# Release time of an AlAs layer from a round hole: dropping the quasi-steady assumption

**Model.** I take a thin AlAs layer under an inert GaAs membrane, etched outward from a hole of radius $a$. At time $t$ the front is at $R(t)$, with $R(0)=a$. The HF concentration $c(r,t)$ is uniform across the gap and equals $c_b$ at $r=a$. Liquid fills the gap and stays at rest, so HF moves by diffusion with coefficient $D$. The front consumes HF at the rate $kc(R,t)$ per area, and $N$ is the amount of HF consumed per volume of AlAs removed:

$$N\dot R=k\,c(R,t).$$

**Where the assumption enters.** The full problem is

$$\partial_t c=\frac{D}{r}\,\partial_r(r\,\partial_r c),\qquad -D\,\partial_r c\big|_R=(k+\dot R)\,c(R,t).$$

The term $\dot R\,c$ is the HF that fills newly opened volume. The quasi-steady limit drops both $\partial_t c$ and $\dot R\,c$. Then

$$c_0(r)=c_b\left[1-A\ln\frac ra\right],\qquad A=\frac{kR}{D+kR\ln(R/a)}.$$

Putting $c_0(R)$ into the front law and integrating from $a$ to $R$ gives

$$t_0=\frac{N}{c_b}\left[\frac{R-a}{k}+\frac{G}{D}\right],\qquad G=\frac{R^2}{2}\ln\frac Ra-\frac{R^2-a^2}{4}.$$

**Keeping the dropped terms.** I multiply the diffusion equation by $r\ln(r/a)$ and integrate over the gap. Two integrations by parts give

$$\int_a^R r\ln\frac ra\,\partial_t c\,dr=DR\ln\frac Ra\,\partial_r c\big|_R-D\,c(R,t)+Dc_b.$$

I now insert the flux condition and $kc(R,t)=N\dot R$. The term $R\ln(R/a)\,\dot R\,c(R,t)$ combines with the left side into a total time derivative:

$$Dc_b=N\dot R\left[\frac Dk+R\ln\frac Ra\right]+\frac{d}{dt}\int_a^R r\ln\frac ra\,c\,dr.$$

The last integral vanishes at $t=0$, so

$$t=t_0+\frac{1}{Dc_b}\int_a^R r\ln\frac ra\,c(r,t)\,dr.$$

This still contains the full $c$. With $R$ as the time variable, the dropped terms carry the factor $\varepsilon=c_b/N$. At fixed $R,a,k,D$, the leading correction for small $\varepsilon$ therefore follows from $c\to c_0$:

$$\boxed{\Delta t=\frac{G-AH}{D}},\qquad H=\frac{R^2}{2}\ln^2\frac Ra-G.$$

It contains neither $N$ nor $c_b$, whereas $t_0$ scales as $N/c_b$.

I also get a bound. The maximum principle gives $0\le c\le c_b$, hence

$$0\le t-t_0\le\frac GD\le\varepsilon\,t_0.$$

**Size in the setting.** I choose $a=$ 5 µm, $R=$ 50 µm and $c_b=$ 2000 mol/m³. The other parameters are assumed: $N=$ 100000 mol/m³, $k=$ 10 µm/s and $D=$ 1000 µm²/s. The times below therefore belong to the model.

| Quantity | Value |
|---|---|
| $t_0$ | 338 s |
| $\Delta t$ | 1.24 s |
| $\Delta t/t_0$ | 0.368 % |
| bound $\varepsilon$ | 2 % |

The correction lengthens the release, because HF must also fill the growing gap. Here the quasi-steady formula underestimates the model's release time by 0.368 % to leading order.

The bound $t-t_0\le G/D\le\varepsilon t_0$ is compared here with the leading correction $\Delta t$, all relative to $t_0$, as the final radius $R$ varies at fixed $a=$ 5 µm, $k=$ 10 µm/s, $D=$ 1000 µm²/s, $c_b=$ 2000 mol/m³ and $N=$ 100000 mol/m³. With growing $R$, the bound $G/(Dt_0)$ climbs towards $\varepsilon$, while $\Delta t/t_0$ passes through a maximum and then falls, staying well below $\varepsilon$ throughout.

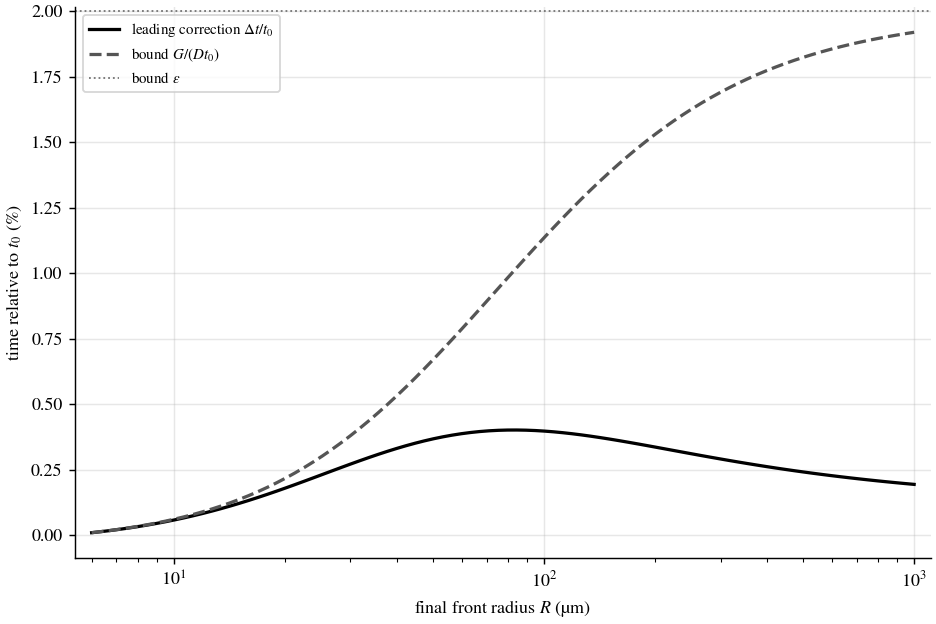

